# Bond-angle spread from the cation–cation peak width: margin comments

**Conventions.** A bridge is a unit Si–O–Si. Its bond lengths are $r_1$ and $r_2$, its angle at the oxygen is $\theta$, and its Si–Si distance is $D$. Both lengths have mean $r$ and variance $s_r^2$. The angle has mean $\theta_0$ and variance $s_\theta^2$. The distances $D$, counted once per bridge, have mean $\bar D$ and variance $s_D^2$. Angles in formulas are in radians. The result under comment is

$$s_D^2=2\sin^2\!\frac{\theta_0}{2}\,s_r^2+r^2\cos^2\!\frac{\theta_0}{2}\,s_\theta^2 ,$$

for small fluctuations in which $r_1$, $r_2$ and $\theta$ are mutually uncorrelated.

## Comment 1. On "$D=2r\sin(\theta/2)$"

The short formula contains one length, while a bridge has two. The gap is how $D$ responds when the two lengths differ.

**Problem 1.** Write $D$ for unequal bonds in terms of the sum and the difference of the lengths. Find the first-order change of $D$ about $r_1=r_2=r$, $\theta=\theta_0$, with $0<\theta_0<\pi$.

**Solution.** The law of cosines gives

$$D^2=r_1^2+r_2^2-2r_1r_2\cos\theta .$$

Insert $1=\sin^2(\theta/2)+\cos^2(\theta/2)$ in front of the squares and $\cos\theta=\cos^2(\theta/2)-\sin^2(\theta/2)$ in the last term. Collecting the two kinds of terms gives

$$D^2=(r_1+r_2)^2\sin^2\frac{\theta}{2}+(r_1-r_2)^2\cos^2\frac{\theta}{2}.$$

The difference $r_1-r_2$ enters as a square, so it drops out at first order. To that order $D=(r_1+r_2)\sin(\theta/2)$. With $r_i=r+\delta_i$ and $\theta=\theta_0+\delta_\theta$,

$$\delta D=\sin\frac{\theta_0}{2}\,(\delta_1+\delta_2)+r\cos\frac{\theta_0}{2}\,\delta_\theta .$$

The short formula therefore holds to first order if its $r$ is read as the mean of the two lengths in the same bridge. That mean fluctuates less than a single length when the two are uncorrelated: its variance is $s_r^2/2$.

## Comment 2. On the factor 2

Differentiating $2r\sin(\theta/2)$ with respect to $r$ and squaring gives $4\sin^2(\theta_0/2)$, whereas the result has $2\sin^2(\theta_0/2)$. The two factors belong to different premises about the bonds.

**Problem 2.** Let the lengths have correlation coefficient $\rho$, and let each have the same covariance $\kappa$ with the angle. Find $s_D^2$ to leading order, and identify the premises behind the factors 2 and 4.

**Solution.** Since the mean of $\delta D$ is zero at first order, the variance is the mean of its square. The averages needed are

$$\langle(\delta_1+\delta_2)^2\rangle=2(1+\rho)s_r^2,\qquad \langle(\delta_1+\delta_2)\delta_\theta\rangle=2\kappa .$$

The cross term in $(\delta D)^2$ carries the coefficient $2r\sin(\theta_0/2)\cos(\theta_0/2)=r\sin\theta_0$. Hence

$$s_D^2=2(1+\rho)\sin^2\frac{\theta_0}{2}\,s_r^2+r^2\cos^2\frac{\theta_0}{2}\,s_\theta^2+2r\kappa\sin\theta_0 .$$

For $\rho=\kappa=0$ this is the result under comment. For $\rho=1$, $\kappa=0$ both bonds stretch together and the factor is 4. Independence of the two lengths alone does not remove the last term. The angle must also be uncorrelated with them.

## Comment 3. On "from which the spread follows"

**Problem 3.** Solve for $s_\theta$ in terms of $r$, $s_r$, $\bar D$ and $s_D$. State when a real solution exists, and find how an error in $s_r$ passes into $s_\theta$. Also convert the full width $W$ at half maximum of a Gaussian peak into $s_D$.

**Solution.** At leading order $\bar D=2r\sin(\theta_0/2)$. Thus $\sin^2(\theta_0/2)=\bar D^2/(4r^2)$ and $r^2\cos^2(\theta_0/2)=r^2-\bar D^2/4$. Define the part of the variance left for the angle,

$$v=s_D^2-\frac{\bar D^2s_r^2}{2r^2}.$$

Then

$$s_\theta^2=\frac{v}{r^2-\bar D^2/4},\qquad \theta_0=2\arcsin\frac{\bar D}{2r}.$$

With $\bar D<2r$, a real spread requires $v\ge0$, that is $s_D\ge \bar D s_r/(\sqrt2\,r)$. A narrower peak contradicts at least one premise: the readings, the absence of correlation, or the first-order expansion.

Differentiate the result with respect to $s_r$ at fixed $s_D$, $r$ and $\theta_0$:

$$0=4\sin^2\frac{\theta_0}{2}\,s_r+2r^2\cos^2\frac{\theta_0}{2}\,s_\theta\frac{\partial s_\theta}{\partial s_r}
\quad\Rightarrow\quad
\frac{\partial s_\theta}{\partial s_r}=-\frac{2\tan^2(\theta_0/2)\,s_r}{r^2s_\theta}.$$

The factor $\tan^2(\theta_0/2)$ grows without bound as $\theta_0\to\pi$ at fixed $s_r$ and $s_\theta$. Near a straight bridge the distance hardly depends on the angle, so the inversion magnifies errors in the lengths.

For the width, a Gaussian falls to half its maximum where $\exp[-x^2/(2s_D^2)]=1/2$, hence at $x=\pm s_D\sqrt{2\ln2}$. So

$$s_D=\frac{W}{2\sqrt{2\ln 2}} .$$

Putting $W$ itself in the place of $s_D$ would overstate the variance by the factor $8\ln2$.

## Comment 4. On "small fluctuations"

The first-order coefficient of the angle, $r\cos(\theta_0/2)$, vanishes for a straight bridge. The gap is what replaces the angular term when the spread is finite.

**Problem 4.** Hold both lengths at $r$ and let $\theta$ be Gaussian with mean $\theta_0$ and standard deviation $s$. Let $\theta$ run past $\pi$, where the geometric bridge angle is $2\pi-\theta$ and $D$ is unchanged. Neglect the weight outside $0<\theta<2\pi$. Find the mean and variance of $D$, and check both the small-spread limit and the straight bridge.

**Solution.** For a Gaussian variable, $\langle e^{ik\theta}\rangle=e^{ik\theta_0}e^{-k^2s^2/2}$. Its imaginary part at $k=1/2$ and its real part at $k=1$ give

$$\left\langle\sin\frac{\theta}{2}\right\rangle=e^{-s^2/8}\sin\frac{\theta_0}{2},\qquad
\langle\cos\theta\rangle=e^{-s^2/2}\cos\theta_0 .$$

Set $q=e^{-s^2/4}$ and $c=\cos\theta_0$. From $D=2r\sin(\theta/2)$ and $D^2=2r^2(1-\cos\theta)$,

$$\bar D^2=2r^2(1-c)\,q,\qquad \langle D^2\rangle=2r^2(1-c\,q^2).$$

Subtract and factor:

$$\langle D^2\rangle-\bar D^2=2r^2\left(1-q+cq-cq^2\right)=2r^2(1-q)(1+c\,q).$$

For $s\to0$ one has $1-q\to s^2/4$ and $1+cq\to1+c=2\cos^2(\theta_0/2)$. The variance tends to $r^2\cos^2(\theta_0/2)\,s^2$, which is the angular term of the result.

At $\theta_0=\pi$, $c=-1$ and the variance is $2r^2(1-q)^2$. Its leading term is $r^2s^4/8$, so a straight mean bridge still has a peak of finite width. The first-order formula gives zero there.

The mean also shifts. At fixed $\theta_0$ the spread multiplies $\bar D$ by $e^{-s^2/8}<1$. Reading $\theta_0$ from $\bar D=2r\sin(\theta_0/2)$ then gives too small an angle when $\theta_0$ is obtuse.

## Comment 5. On reading the mean angle and the spread together

Since the spread shifts the mean distance, $\theta_0$ and $s$ have to be found from both moments at once.

**Problem 5.** For the fixed-length model of Problem 4, with $\pi/2<\theta_0<\pi$, solve for $s$ and $\theta_0$ from $\bar D$ and the variance $v$ of $D$.

**Solution.** Define two pure numbers from the data,

$$A=\frac{\bar D^2+v}{2r^2},\qquad B=\frac{\bar D^2}{2r^2}.$$

The moments of Problem 4 read $A-1=-c\,q^2$ and $B=q-cq$. Thus $q$ and $-cq$ are two numbers with sum $B$ and product $A-1$. They are the roots of

$$z^2-Bz+(A-1)=0,\qquad z_\pm=\frac{B\pm\sqrt{B^2-4(A-1)}}{2}.$$

Because $-1<c<0$, the root $-cq$ is positive and smaller than $q$. Hence $q=z_+$ and $-cq=z_-$, which gives

$$s=2\sqrt{-\ln z_+},\qquad \cos\theta_0=-\frac{z_-}{z_+}.$$

Exchanging the roots would give $|\cos\theta_0|>1$, so the assignment is unique. The square root equals $(1+c)q$ and closes as the mean bridge becomes straight.

## Comment 6. On a network at finite temperature

**Problem 6.** A simulated continuous random network of SiO$_2$ is held at 300 K. Snapshots of this model system are pooled over bridges and times, with the following assumed readings:

| Quantity | Assumed value |
|---|---|
| mean Si–O length $r$ | 1.6 Å |
| standard deviation $s_r$ | 0.04 Å |
| mean bridged Si–Si distance $\bar D$ | 3.05 Å |
| standard deviation $s_D$ | 0.10 Å |

Lengths and angle are taken as uncorrelated.

(a) Find $\theta_0$ and $s_\theta$ from the first-order result, and show what other treatments of the lengths would give.

(b) Repeat the inversion with a finite Gaussian angular spread.

(c) Split the spread into static and thermal parts. Assume that each bridge fluctuates classically about its own mean angle in an effective harmonic potential $\tfrac12k_\theta u^2$, with an assumed $k_\theta=$ 3 eV rad$^{-2}$ for all bridges.

**Solution to (a).** The mean distance gives $\theta_0=$ 144.8°. The total variance is $s_D^2=$ 0.0100 Å$^2$. The lengths account for 0.00291 Å$^2$ of it, which leaves $v=$ 0.00709 Å$^2$. The lever arm $r\cos(\theta_0/2)$ is 0.484 Å. Therefore

$s_\theta=\sqrt v/[r\cos(\theta_0/2)]=$ 0.174 rad $=$ 9.97°.

The same readings give different spreads if the length term is changed:

| Premise for the lengths | Length term in $s_D^2$ | $s_\theta$ in degrees |
|---|---|---|
| rigid bonds | $0$ | 11.83 |
| uncorrelated bonds | $2\sin^2(\theta_0/2)\,s_r^2$ | 9.97 |
| bonds stretching together | $4\sin^2(\theta_0/2)\,s_r^2$ | 7.66 |

The middle line matches the stated premise. By the derivative in Problem 3, raising $s_r$ by 0.01 Å lowers its spread by 1.02° to first order.

The three curves start from the same spread at $s_r=0$ and separate as $s_r$ grows, with the steepest fall for bonds stretching together. They show the first-order $s_\theta$ under the three premises of the table, with $r=$ 1.6 Å, $\bar D=$ 3.05 Å and $s_D=$ 0.10 Å held fixed. The vertical line marks the assumed $s_r=$ 0.04 Å, where the curves take the values in the table.

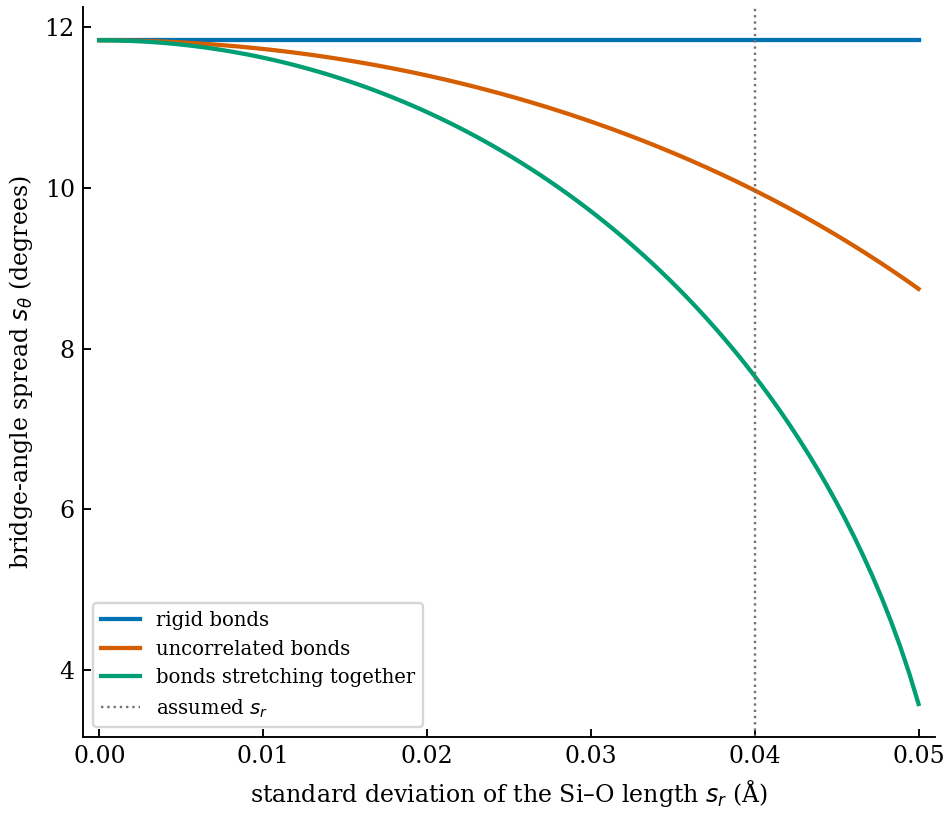

**Solution to (b).** Keep the first-order length term, so that $v$ is unchanged, and treat the angular part at finite spread. Assign $\bar D$ and $v$ to the fixed-length model and apply Problem 5. The data give $A=$ 1.81828 and $B=$ 1.81689, with roots $z_+=$ 0.99209 and $z_-=$ 0.82480. Hence

- $s_\theta=$ 0.178 rad $=$ 10.21°,
- $\theta_0=$ 146.2°.

Both values exceed those of part (a). The reason lies in the mean: with the pair from part (a), the fixed-length model would have a mean distance of 3.038 Å, below the reading. A larger mean angle restores $\bar D$, and it also shortens the lever arm.

The neglected tails can be located. The nearer end of $0<\theta<2\pi$ lies 14.3 standard deviations from the mean. The fraction of the Gaussian beyond $\pi$ is 4.7 × 10⁻⁴. The quoted $s_\theta$ belongs to the variable that runs through $\pi$, before angles are folded back.

The treatment of the lengths can be tested by a direct average. Let each length take the values $r+s_r$ and $r-s_r$ with equal probability, independently of the other. This law has mean $r$ and variance $s_r^2$. Average the full law of cosines over the four pairs of lengths and over the Gaussian angle just found. The result is a mean distance of 3.0500 Å and a standard deviation of 0.09999 Å, to be compared with the readings 3.05 Å and 0.10 Å.

**Solution to (c).** Write the angle of bridge $b$ as $\theta=\theta_b+u$, where $\theta_b$ is its time average and $u$ has zero time average. In the pooled variance the cross term $\langle(\theta_b-\theta_0)u\rangle$ vanishes, because $u$ averages to zero for every $b$. Thus

$$s_\theta^2=s_{\rm static}^2+\langle u^2\rangle .$$

The Boltzmann weight $\exp[-k_\theta u^2/(2k_BT)]$ is a Gaussian of variance

$$\langle u^2\rangle=\frac{k_BT}{k_\theta}.$$

With the assumed stiffness, the thermal standard deviation is 5.32°. Subtracting variances from the value in part (b) gives $s_{\rm static}=$ 8.72°. The parts add in quadrature, so subtracting the thermal standard deviation itself from $s_\theta$ would give the wrong static spread.

For this model network at 300 K, the cation–cation peak thus yields a total bridge-angle spread of 10.2° about a mean of 146.2°. The static share depends on the assumed $k_\theta$; the total does not.